# CI plus MBPT effective Hamiltonian for divalent atoms

An atom with two electrons outside closed shells is reduced here to a two-electron problem. Core-excited states are eliminated by second-order many-body perturbation theory (MBPT). The remaining operator is diagonalised among two-electron states, which is the configuration-interaction (CI) step.

## 1. Premises and notation

Atomic units are used: lengths in bohr, energies in hartree.

**Premise 1.** $N$ nonrelativistic electrons move about a fixed point nucleus of charge $Z$:

$$H=\sum_{s=1}^{N}\Big(-\tfrac12\nabla_s^2-\frac{Z}{r_s}\Big)+\sum_{s<t}\frac1{r_{st}} .$$

**Premise 2.** The basis is a finite orthonormal set of spin orbitals, made of whole subshells, with

$$h_0\varphi_i=\varepsilon_i\varphi_i,\qquad h_0=-\tfrac12\nabla^2-\frac Zr+U .$$

The potential $U$ is Hermitian, spherically symmetric and spin independent. It may be nonlocal.

**Premise 3.** The $N-2$ lowest spin orbitals fill closed subshells. They form the core, with determinant $|0_c\rangle$. All other orbitals are called valence orbitals.

**Premise 4.** No determinant with a filled core has the same unperturbed energy as a determinant with a core hole. The perturbation is small compared with these energy differences, and no denominator below vanishes.

| Indices | Range |
|---|---|
| $i,j,k,l$ | all orbitals |
| $a,b$ | core orbitals |
| $m,n,v,w,x,y$ | valence orbitals |

A sum sign without indices runs over all indices of its summand. The Coulomb integrals, with spin sums included, are

$$g_{ijkl}=\iint\varphi_i^*(1)\varphi_j^*(2)\frac1{r_{12}}\varphi_k(1)\varphi_l(2)\,d1\,d2,\qquad \tilde g_{ijkl}=g_{ijkl}-g_{ijlk}.$$

They obey $\tilde g_{ijkl}=-\tilde g_{jikl}=-\tilde g_{ijlk}=\tilde g_{klij}^*$. With fermion operators $c_i^\dagger$ and $c_i$,

$$H=\sum(\varepsilon_i\delta_{ij}-U_{ij})\,c_i^\dagger c_j+\tfrac14\sum\tilde g_{ijkl}\,c_i^\dagger c_j^\dagger c_lc_k .\tag{1}$$

## 2. Normal order with respect to the core

Take $|0_c\rangle$ as the vacuum. It is annihilated by $c_m$ and by $c_a^\dagger$. Braces denote normal order, in which these operators stand on the right.

Apply Wick's theorem to (1). The contraction of $c_i^\dagger c_j$ is $\delta_{ij}$ for a core orbital and zero otherwise. The two-body term has four single contractions, equal by antisymmetry. They cancel the factor $\tfrac14$ and produce the direct plus exchange potential of the core,

$$(V_c)_{ij}=\sum_a\tilde g_{iaja}.$$

The complete contractions give the energy of the core determinant,

$$E_c=\sum_a(\varepsilon_a-U_{aa})+\tfrac12\sum_{ab}\tilde g_{abab}.$$

Hence $H=H_0+V$, with

$$H_0=E_c+\sum\varepsilon_i\{c_i^\dagger c_i\},\qquad V=\sum f_{ij}\{c_i^\dagger c_j\}+\tfrac14\sum\tilde g_{ijkl}\{c_i^\dagger c_j^\dagger c_lc_k\},\tag{2}$$

$$f=V_c-U .\tag{3}$$

The operator $f$ is the difference between the field of the core and the field in which the orbitals were generated.

## 3. The valence space

Let $P$ project on all determinants $|vw\rangle=c_v^\dagger c_w^\dagger|0_c\rangle$, and let $Q=1-P$. Every $N$-electron determinant in $Q$ has at least one core hole. Both projectors commute with $H_0$, so $QHP=QVP$.

A normal-ordered product that contains a core operator either annihilates a hole on the right or creates one on the left. It therefore vanishes between two $P$ states. The terms of (2) with valence indices throughout remain:

$$PHP=E_c+h(1)+h(2)+\frac1{r_{12}},\qquad h=h_0+f=-\tfrac12\nabla^2-\frac Zr+V_c .\tag{4}$$

Here and below, two-electron operators act on antisymmetric states built from valence orbitals. The potential $U$ has cancelled from $h$, apart from its influence on the core orbitals in $V_c$. Diagonalising (4) is CI with a frozen core.

## 4. Eliminating the core-excited states

Consider the eigenvectors $\Psi$ of $H$ that tend into the $P$ space as $V\to0$. Their number equals the dimension of that space. By premise 4 their projections $P\Psi$ are linearly independent for small $V$. A single linear map $\chi=Q\chi P$ is therefore defined by $Q\Psi=\chi P\Psi$.

Project $H\Psi=E\Psi$ with $P$:

$$H_{\rm eff}\,P\Psi=E\,P\Psi,\qquad H_{\rm eff}=PHP+PV\chi .\tag{5}$$

Project it with $Q$, and replace $E\,P\Psi$ by $H_{\rm eff}P\Psi$. Since the vectors $P\Psi$ span the $P$ space,

$$QVP+QHQ\,\chi=\chi H_{\rm eff}.$$

To first order in $V$ this reads $QVP+H_0\chi=\chi H_0$. For determinants $p$ in $P$ and $q$ in $Q$, with unperturbed energies $E_p$ and $E_q$,

$$\chi_{qp}=\frac{V_{qp}}{E_p-E_q}.\tag{6}$$

Insert this in (5):

$$H_{\rm eff}=PHP+\Sigma+O(V^3),\qquad \Sigma_{p'p}=\sum_q\frac{V_{p'q}V_{qp}}{E_p-E_q}.\tag{7}$$

The denominator contains the energy of the initial state, so $\Sigma$ need not be Hermitian. Subtracting the adjoint gives

$$(\Sigma-\Sigma^\dagger)_{p'p}=(E_{p'}-E_p)\sum_q\frac{V_{p'q}V_{qp}}{(E_{p'}-E_q)(E_p-E_q)}=[H_0,\chi^\dagger\chi]_{p'p}.$$

A similarity transformation with $X=1+\tfrac12\chi^\dagger\chi$ preserves the eigenvalues. To second order it adds $\tfrac12[\chi^\dagger\chi,H_0]=-\tfrac12(\Sigma-\Sigma^\dagger)$ to $H_{\rm eff}$. We may therefore make the replacement

$$\Sigma\to\tfrac12(\Sigma+\Sigma^\dagger).\tag{8}$$

## 5. The three operators that excite the core

A $P$ state has no hole to annihilate. The terms of $V$ that take it into $Q$ thus contain at least one $c_a$ and no $c_a^\dagger$. This gives $QVP=(A+B+C)P$, with

$$A=\sum f_{ma}\,c_m^\dagger c_a,\qquad B=\tfrac12\sum\tilde g_{mnva}\,c_m^\dagger c_n^\dagger c_ac_v,\qquad C=\tfrac14\sum\tilde g_{mnab}\,c_m^\dagger c_n^\dagger c_bc_a .$$

The factor $\tfrac12$ in $B$ arises because the core index can stand in either of two places.

- $A$ excites one core electron through the potential $f$.
- $B$ excites one core electron and scatters one valence electron.
- $C$ excites two core electrons.

Write energy differences as lower indices minus upper indices:

$$D_a^m=\varepsilon_a-\varepsilon_m,\qquad D_{kl}^{ij}=\varepsilon_k+\varepsilon_l-\varepsilon_i-\varepsilon_j .$$

The energies of electrons that take no part in an excitation cancel in $E_p-E_q$. Equation (6) therefore becomes $\chi=(\hat A+\hat B+\hat C)P$. The hat means that the coefficients are divided by $D_a^m$, $D_{va}^{mn}$ and $D_{ab}^{mn}$ respectively.

The return to $P$ must fill as many holes as were made. Thus

$$\Sigma=P\big(C^\dagger\hat C+B^\dagger\hat B+A^\dagger\hat A+A^\dagger\hat B+B^\dagger\hat A\big)P .\tag{9}$$

## 6. Reduction to zero-, one- and two-body operators

**Core operators.** In each product of (9), move the core creation operators to the right until they meet the core annihilation operators. Each fermion operator passed gives a minus sign. On a filled core $c_b^\dagger c_a$ equals $\delta_{ab}$, and two holes can be filled in two equivalent ways. The results are

$$C^\dagger\hat C=\tfrac18\sum\frac{\tilde g_{abvw}\,\tilde g_{mnab}}{D_{ab}^{mn}}\;c_wc_vc_m^\dagger c_n^\dagger ,$$

$$B^\dagger\hat B=\tfrac14\sum\frac{\tilde g_{xam'n'}\,\tilde g_{mnva}}{D_{va}^{mn}}\;c_x^\dagger c_{n'}c_{m'}c_m^\dagger c_n^\dagger c_v ,$$

$$A^\dagger\hat A=\sum\frac{f_{av}f_{ma}}{D_a^m}\;c_vc_m^\dagger ,$$

$$A^\dagger\hat B=-\tfrac12\sum\frac{f_{aw}\,\tilde g_{mnva}}{D_{va}^{mn}}\;c_wc_m^\dagger c_n^\dagger c_v ,$$

$$B^\dagger\hat A=-\tfrac12\sum\frac{\tilde g_{xavw}\,f_{ma}}{D_a^m}\;c_x^\dagger c_wc_vc_m^\dagger .$$

**Valence operators.** Bring these to normal order with $c_vc_m^\dagger=\delta_{vm}-c_m^\dagger c_v$. Let $\doteq$ denote equality under a sum whose coefficients are antisymmetric in each pair of adjacent like operators. Repeated anticommutation gives

$$c_wc_vc_m^\dagger c_n^\dagger\doteq2\delta_{vm}\delta_{wn}-4\delta_{wn}\,c_m^\dagger c_v+c_m^\dagger c_n^\dagger c_wc_v ,$$

$$c_wc_m^\dagger c_n^\dagger\doteq-2\delta_{wn}\,c_m^\dagger+c_m^\dagger c_n^\dagger c_w ,\qquad c_wc_vc_m^\dagger\doteq-2\delta_{wm}\,c_v+c_m^\dagger c_wc_v .$$

The uncontracted part of $B^\dagger\hat B$ has three valence annihilation operators on the right. It is a three-body operator and gives zero on a state with two valence electrons. What remains has the form

$$\Sigma=E_c^{(2)}+\sum(\Sigma_1)_{xv}\,c_x^\dagger c_v+\sum S_{xyvw}\,c_x^\dagger c_y^\dagger c_wc_v .$$

Split the coefficients as $\Sigma_1=\Sigma_1^g+\Sigma_1^f$ and $S=S^g+S^f$, where the label $f$ collects the terms that contain $f$.

**Zero-body part.** The complete contractions of $C^\dagger\hat C$ and $A^\dagger\hat A$ give

$$E_c^{(2)}=\tfrac14\sum_{abmn}\frac{|\tilde g_{mnab}|^2}{D_{ab}^{mn}}+\sum_{am}\frac{|f_{ma}|^2}{D_a^m}.\tag{10}$$

This is the second-order energy of the bare core. It is the same for all valence states and cancels from every interval.

**One-body part.** The double contraction of $B^\dagger\hat B$ and the single contraction of $C^\dagger\hat C$ give

$$(\Sigma_1^g)_{xv}=\tfrac12\sum_{amn}\frac{\tilde g_{xamn}\,\tilde g_{mnva}}{D_{va}^{mn}}-\tfrac12\sum_{abn}\frac{\tilde g_{xnab}\,\tilde g_{abvn}}{D_{ab}^{xn}}.\tag{11}$$

In the first term one valence electron excites the core and then de-excites it. For $x=v$ the second term removes from (10) the pair excitations into the occupied orbital $v$, which the Pauli principle forbids.

**Two-body part.** The single contraction of $B^\dagger\hat B$ carries the sign $-$. Interchanging its two creation operators and renaming indices makes the sign $+$. Adding the uncontracted part of $C^\dagger\hat C$ gives

$$S^g_{xyvw}=\sum_{an}\frac{\tilde g_{xnva}\,\tilde g_{yawn}}{D_{va}^{xn}}+\tfrac18\sum_{ab}\frac{\tilde g_{xyab}\,\tilde g_{abvw}}{D_{ab}^{xy}}.\tag{12}$$

In the first term one valence electron excites the core and the other de-excites it. In a diagonal element the second term restores the excitation $ab\to vw$ once: (11) removes it twice, for $v$ and for $w$.

The operator $\Sigma_2$ is defined by its elements between determinants,

$$\langle xy|\Sigma_2|vw\rangle=S_{xyvw}-S_{yxvw}-S_{xywv}+S_{yxwv}.\tag{13}$$

**Subtraction terms.** The three products that contain $A$ give

$$(\Sigma_1^f)_{xv}=\sum_{an}\left(\frac{f_{an}\,\tilde g_{xnva}}{D_{va}^{xn}}+\frac{\tilde g_{xavn}\,f_{na}}{D_a^n}\right)-\sum_a\frac{f_{xa}f_{av}}{D_a^x},\tag{14}$$

$$S^f_{xyvw}=-\tfrac12\sum_a\left(\frac{\tilde g_{xyva}\,f_{aw}}{D_{va}^{xy}}+\frac{\tilde g_{xavw}\,f_{ya}}{D_a^y}\right).\tag{15}$$

These terms are called subtraction diagrams. If $U=V_c+U_{\rm val}$ includes a mean field $U_{\rm val}$ of the valence electrons, then $f=-U_{\rm val}$, and each factor $f$ subtracts that field again.

## 7. The effective Hamiltonian

Combine (4) and (7), and measure energies from $E_c+E_c^{(2)}$:

$$\boxed{H_{\rm eff}=h(1)+h(2)+\Sigma_1(1)+\Sigma_1(2)+\frac1{r_{12}}+\Sigma_2(1,2)}\tag{16}$$

The operators $\Sigma_1$ and $\Sigma_2$ are given by (11)–(15). The replacement (8) is linear and can be applied to each of them separately. Equation (16) holds under premises 1–4, up to terms of third order in $V$ that pass through core-excited states.

The CI step expands the valence state as $\sum_{v<w}z_{vw}|vw\rangle$ and solves

$$\sum_{v<w}\langle xy|H_{\rm eff}|vw\rangle\,z_{vw}=E\,z_{xy}.$$

This treats $1/r_{12}$ to all orders within the $P$ space. Every intermediate state in $\Sigma$ has a core hole and no CI state has one, so no excitation is counted twice.

**The $V^{N-2}$ potential.** Choose $U=V_c$, the self-consistent Hartree–Fock potential of the $N-2$ core electrons. By (3), $f=0$. Then $A=0$, the subtraction terms (14) and (15) vanish, and so does the second sum in (10). Also $h=h_0$, so that $h_{xv}=\varepsilon_v\delta_{xv}$. The core corrections to the valence problem reduce to (11) and (12).

## 8. Large distances

Take $f=0$ and add three premises.

**Premise 5.** The core orbitals are confined to a sphere about the nucleus. The orbitals $x,y,v,w$ of the matrix element lie outside it.

**Premise 6.** The energy transferred to a valence electron is small compared with the core excitation energies $\varepsilon_n-\varepsilon_a$, and is dropped from the denominators.

**Premise 7.** The basis is large enough for closure to be used in the sum over intermediate orbitals of a valence electron.

By premise 5, an integral vanishes if it contains an outer orbital and a core orbital at the same point. This removes the second terms of (11) and (12). It also removes the exchange integrals from the first term of (12).

For an outer electron at $\mathbf r$ and a core electron at $\mathbf r'$,

$$\frac1{|\mathbf r-\mathbf r'|}=\frac1r+\mathbf e\cdot\mathbf r'+\dots,\qquad \mathbf e=\frac{\mathbf r}{r^3}.$$

The vector $\mathbf e$ is the electric field of the outer electron at the nucleus. The monopole term cannot excite the core, because $\langle n|a\rangle=0$. The multipole of order $\lambda$ falls as $r^{-\lambda-1}$, so the dipole leads at large $r$. Keeping it gives

$$g_{xnva}\to\langle x|\mathbf e|v\rangle\cdot\mathbf d_{na},\qquad \mathbf d_{na}=\langle n|\mathbf r'|a\rangle .$$

A sum over whole subshells is rotationally invariant. For Cartesian components $\mu,\nu$, therefore,

$$2\sum_{an}\frac{d_{an}^{\mu}d_{na}^{\nu}}{\varepsilon_n-\varepsilon_a}=\alpha_c\,\delta_{\mu\nu},\qquad \alpha_c=\frac23\sum_{an}\frac{|\mathbf d_{na}|^2}{\varepsilon_n-\varepsilon_a}>0 .\tag{17}$$

A uniform field $\mathcal E$ shifts the core energy in second order by $-\tfrac12\alpha_c\mathcal E^2$ when $U$ is held fixed. Thus $\alpha_c$ is the static dipole polarisability of the core in the independent-particle approximation.

**Two-body limit.** Premise 6 turns $D_{va}^{xn}$ into $-(\varepsilon_n-\varepsilon_a)$. Equations (12) and (17) give

$$S_{xyvw}\to-\tfrac12\alpha_c\,\langle x|\mathbf e|v\rangle\cdot\langle y|\mathbf e|w\rangle .$$

A symmetric pair potential $W(1,2)$ has the second-quantised form $\tfrac12\sum W_{xyvw}\,c_x^\dagger c_y^\dagger c_wc_v$. Comparison of coefficients gives

$$\boxed{\Sigma_2(1,2)\to-\alpha_c\,\mathbf e_1\cdot\mathbf e_2=-\alpha_c\,\frac{\mathbf r_1\cdot\mathbf r_2}{r_1^3r_2^3}}\tag{18}$$

**One-body limit.** By antisymmetry in $m$ and $n$, the first term of (11) equals

$$\sum_{amn}\frac{g_{xamn}\,(g_{mnva}-g_{mnav})}{D_{va}^{mn}}.$$

In $g_{xamn}$ the orbital $m$ belongs to the outer electron and $n$ to the excited core electron. Premise 6 again makes the denominator $-(\varepsilon_n-\varepsilon_a)$. Core orbitals may be added to the sum over $m$, since they do not overlap $\varphi_x$. Closure over $m$ then produces $\varphi_x^*\varphi_a=0$ in the exchange part and $\langle x|e^\mu e^\nu|v\rangle$ in the direct part. With (17),

$$\Sigma_1\to-\tfrac12\alpha_c\,\mathbf e^2=-\frac{\alpha_c}{2r^4}.\tag{19}$$

The limits (18) and (19) combine into a square:

$$\Sigma_1(1)+\Sigma_1(2)+\Sigma_2(1,2)\to-\tfrac12\alpha_c\,|\mathbf e_1+\mathbf e_2|^2 .$$

This is the energy of the polarised core in the total field of the two electrons, and $\Sigma_2$ is its cross term.

**Screening.** Let $r_<$ and $r_>$ be the smaller and larger of $r_1,r_2$, and $\theta$ the angle between $\mathbf r_1$ and $\mathbf r_2$. With Legendre polynomials $\mathcal P_\lambda$,

$$\frac1{r_{12}}=\sum_{\lambda=0}^{\infty}\frac{r_<^\lambda}{r_>^{\lambda+1}}\,\mathcal P_\lambda(\cos\theta).$$

Equation (18) equals $-\alpha_c\cos\theta/(r_<^2r_>^2)$, so it adds to the term $\lambda=1$:

$$\Big(\frac1{r_{12}}+\Sigma_2\Big)_{\lambda=1}=\frac{r_<}{r_>^2}\Big(1-\frac{\alpha_c}{r_<^3}\Big)\cos\theta .\tag{20}$$

For $r_<^3>\alpha_c$ the factor in brackets lies between 0 and 1. The core screens the dipole part of the valence repulsion.

## 9. Singlet–triplet interval of an $sp$ configuration

Restrict the CI space to one configuration, with orbitals

$$\phi_s=\frac{u_s(r)}{r}Y_{00},\qquad \phi_p=\frac{u_p(r)}{r}Y_{10}.$$

The radial functions are real, normalised and common to both terms. Rotational invariance allows the choice of $Y_{10}$. The spatial states are

$$\Phi_\pm=\frac1{\sqrt2}\big[\phi_s(1)\phi_p(2)\pm\phi_p(1)\phi_s(2)\big],$$

with the upper sign for $^1P^o$ and the lower sign for $^3P^o$.

The one-body operators $h$ and $\Sigma_1$ conserve parity and do not depend on spin, so they contribute equally to both terms. The direct integral of the pair interaction is also common to both. The energies differ through the exchange integral $\mathcal K$, which enters as $\pm\mathcal K$:

$$\mathcal K=\iint\phi_s(1)\phi_p(1)\Big(\frac1{r_{12}}+\Sigma_2\Big)\phi_s(2)\phi_p(2)\,d^3r_1\,d^3r_2 .$$

Here $\Sigma_2$ has the form (18). The addition theorem for spherical harmonics gives the angular factor

$$\frac1{4\pi}\iint Y_{10}(1)\,\mathcal P_\lambda(\cos\theta)\,Y_{10}(2)\,d\Omega_1\,d\Omega_2=\tfrac13\,\delta_{\lambda1}.$$

The interval is thus set by the screened dipole term (20). With $\rho=u_su_p$,

$$\Delta=E(^1P^o)-E(^3P^o)=2\mathcal K=\tfrac23\big(G^1-\alpha_cM^2\big),\tag{21}$$

$$G^1=\int_0^\infty\!\!\int_0^\infty\rho(r_1)\,\frac{r_<}{r_>^2}\,\rho(r_2)\,dr_1\,dr_2,\qquad M=\int_0^\infty\frac{\rho(r)}{r^2}\,dr .$$

For fixed orbitals, $\Sigma_2$ lowers the singlet by $\tfrac13\alpha_cM^2$ and raises the triplet by the same amount.

## 10. Illustration: a model of Mg $3s3p$

Take $Z=N$ = 12 and the core $1s^22s^22p^6$. The model uses (18) at all radii and the nodeless radial functions

$$u_\ell(r)=\sqrt{\frac{(2\zeta_\ell)^7}{6!}}\;r^3e^{-\zeta_\ell r},\qquad \ell=s,p .$$

Its assumed parameters, in atomic units, are $\zeta_s$ = 1.1, $\zeta_p$ = 0.8 and $\alpha_c$ = 0.5. The numbers below belong to this model and are not measured properties of magnesium.

Put $\beta=\zeta_s+\zeta_p$. Then

$$\rho(r)=\eta\,\frac{\beta^7}{6!}\,r^6e^{-\beta r},\qquad \eta=\Big(\frac{2\sqrt{\zeta_s\zeta_p}}{\beta}\Big)^7 ,$$

and integration gives

$$M=\eta\,\beta^2\,\frac{4!}{6!}.$$

In $G^1$ the regions $r_1<r_2$ and $r_2<r_1$ contribute equally. Set $t=\beta r_<$ and $t'=\beta r_>$. The inner integral is the incomplete gamma function

$$\Gamma(5,t)=\int_t^\infty t'^4e^{-t'}dt'=4!\,e^{-t}\sum_{k=0}^4\frac{t^k}{k!}.$$

Hence $G^1=\kappa\,\eta^2\beta$, with

$$\kappa=\frac2{(6!)^2}\int_0^\infty t^7e^{-t}\,\Gamma(5,t)\,dt=\frac{2\cdot4!}{(6!)^2}\sum_{k=0}^4\frac{(7+k)!}{k!\,2^{8+k}} .$$

| Quantity | Value |
|---|---|
| $\kappa$ | 0.09046 |
| radial overlap $\eta$ | 0.9154 |
| $G^1$ | 0.1440 hartree |
| $M$ | 0.1102 bohr$^{-2}$ |
| frozen-core interval $\tfrac23G^1$ | 2.613 eV |
| contribution of $\Sigma_2$, $-\tfrac23\alpha_cM^2$ | -0.110 eV |
| interval $\Delta$ from (21) | 2.503 eV |

The radial functions extend into the core, contrary to premise 5. To find the share of this region, set $\Sigma_2$ to zero whenever either electron is inside an assumed core radius $r_c$ = 1 bohr. This multiplies $M$ by $\Gamma(5,\beta r_c)/4!$ = 0.956, and the contribution of $\Sigma_2$ becomes -0.101 eV.

With (18) used at all radii, the overlap $\eta$ cancels from the fractional reduction of the interval:

$$\frac{\alpha_cM^2}{G^1}=\Big(\frac{4!}{6!}\Big)^2\frac{\alpha_c\beta^3}{\kappa}.$$

Core screening reduces the singlet–triplet interval of the model by 4.2 percent, from 2.61 eV to 2.50 eV.

The exponent $\zeta_p$ is varied in the figure at fixed $\zeta_s$ = 1.1 and $\alpha_c$ = 0.5, and the interval is shown for a frozen core, with $\Sigma_2$ at all radii, and with $\Sigma_2$ set to zero inside $r_c$ = 1 bohr. The interval is largest when the two orbitals have similar size, whereas its fractional reduction by (18) grows steadily as $\beta^3$. As the $p$ orbital contracts, more of this reduction comes from inside the core, where premise 5 fails, and the two screened curves separate.

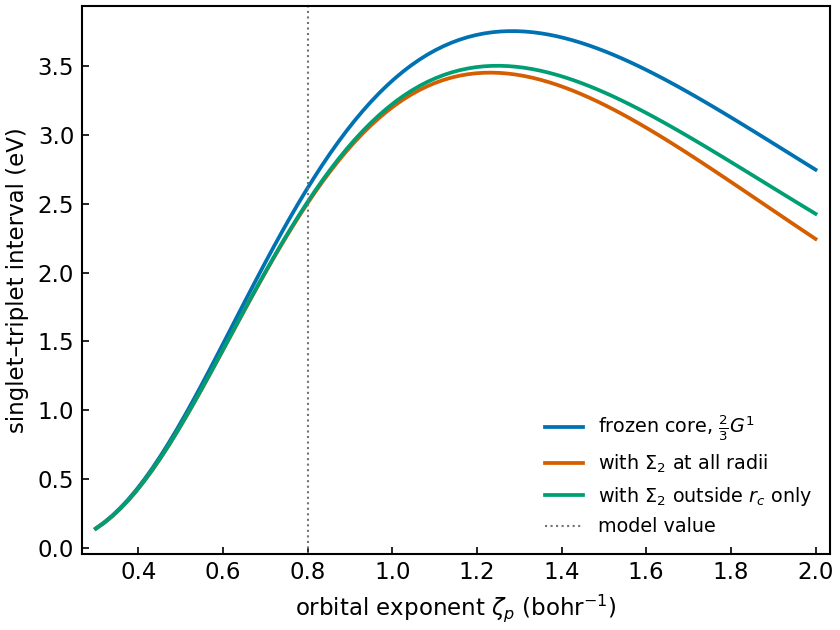

